# Choosing the momentum range for a collapse test

**Problem.** An electron near a point nucleus is restricted to positive-energy states of the free Dirac equation. In this model its energy has a floor up to the charge $Z_B$ and none beyond. You diagonalize the $s_{1/2}$ channel on a grid uniform in $\ln p$. What range $L=\ln(p_{max}/p_{min})$ must the grid give the high-momentum region, where the electron mass is negligible, at $Z=120$ and at $Z=125$?

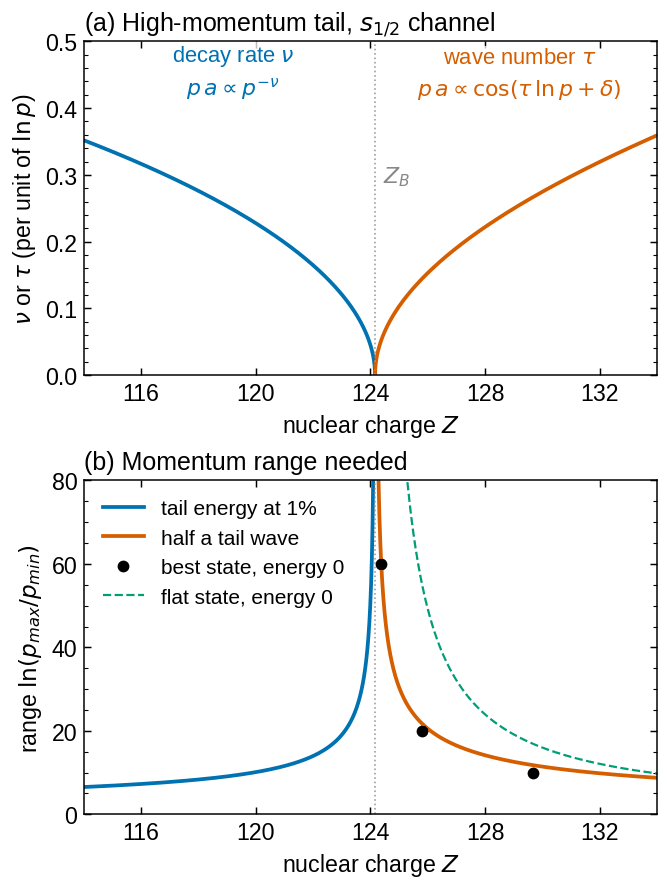

## Below $Z_B$: capture the tail

The radial momentum amplitude $a$ falls so that $p\,a\propto p^{-\nu}$. The tail's kinetic energy beyond the cutoff then shrinks as $e^{-2\nu L}$. Asking for 1% left over gives

$$L=\frac{\ln 100}{2\nu}\approx\frac{2.3}{\nu}.$$

Read $\nu$ at $Z=120$ from the blue curve in (a) and divide. You should get about 10, which is where the blue curve in (b) stands at that charge. At a grid step of 0.1, this costs some 100 points.

## Above $Z_B$: make room for a wave

Here the tail oscillates in $\ln p$. The lowest state on a finite window has no node, so it reaches zero energy when roughly half a wave fits: $L\approx\pi/\tau$. A longer window makes the energy negative. Without a mass there is no preferred momentum scale, so sliding that window to higher $p$ multiplies the negative energy without limit. That is the collapse.

At $Z=125$, panel (a) gives $\tau\approx0.10$, hence $L\approx31$. The black dots, from diagonalization on finite windows, refine this estimate: the lower two sit about 2 units under the orange curve, so about 29 should suffice. Choose 35 for a margin.

Would $L=20$ have done? Find the dot at that height and read its charge. It lies to the right of 125, so at $Z=125$ this window still holds only positive energies. The run would return a respectable finite level for an operator that has no lowest energy. Refining the step cannot cure this; only extending the range can.

## The other setting: the shape of the trial state

Suppose you skip the diagonalization and use a flat trial state, with $p\,a$ constant across the window. Compare the dashed and orange curves at $Z=128$, then follow both to the left. The dashed one leaves the frame first.

The flat state loses attraction at its two abrupt ends, a cost proportional to $1/L$. The half wave bends gently, and for long windows its cost falls as $1/L^2$. Either cost must be paid from the surplus attraction, which near the threshold grows as $Z-Z_B$. The required range therefore scales as

$$L_{\text{flat}}\propto\frac{1}{Z-Z_B},\qquad L_{\text{best}}\propto\frac{1}{\sqrt{Z-Z_B}}.$$

Coming four times closer to the threshold doubles the range for the optimized state and quadruples it for the flat one.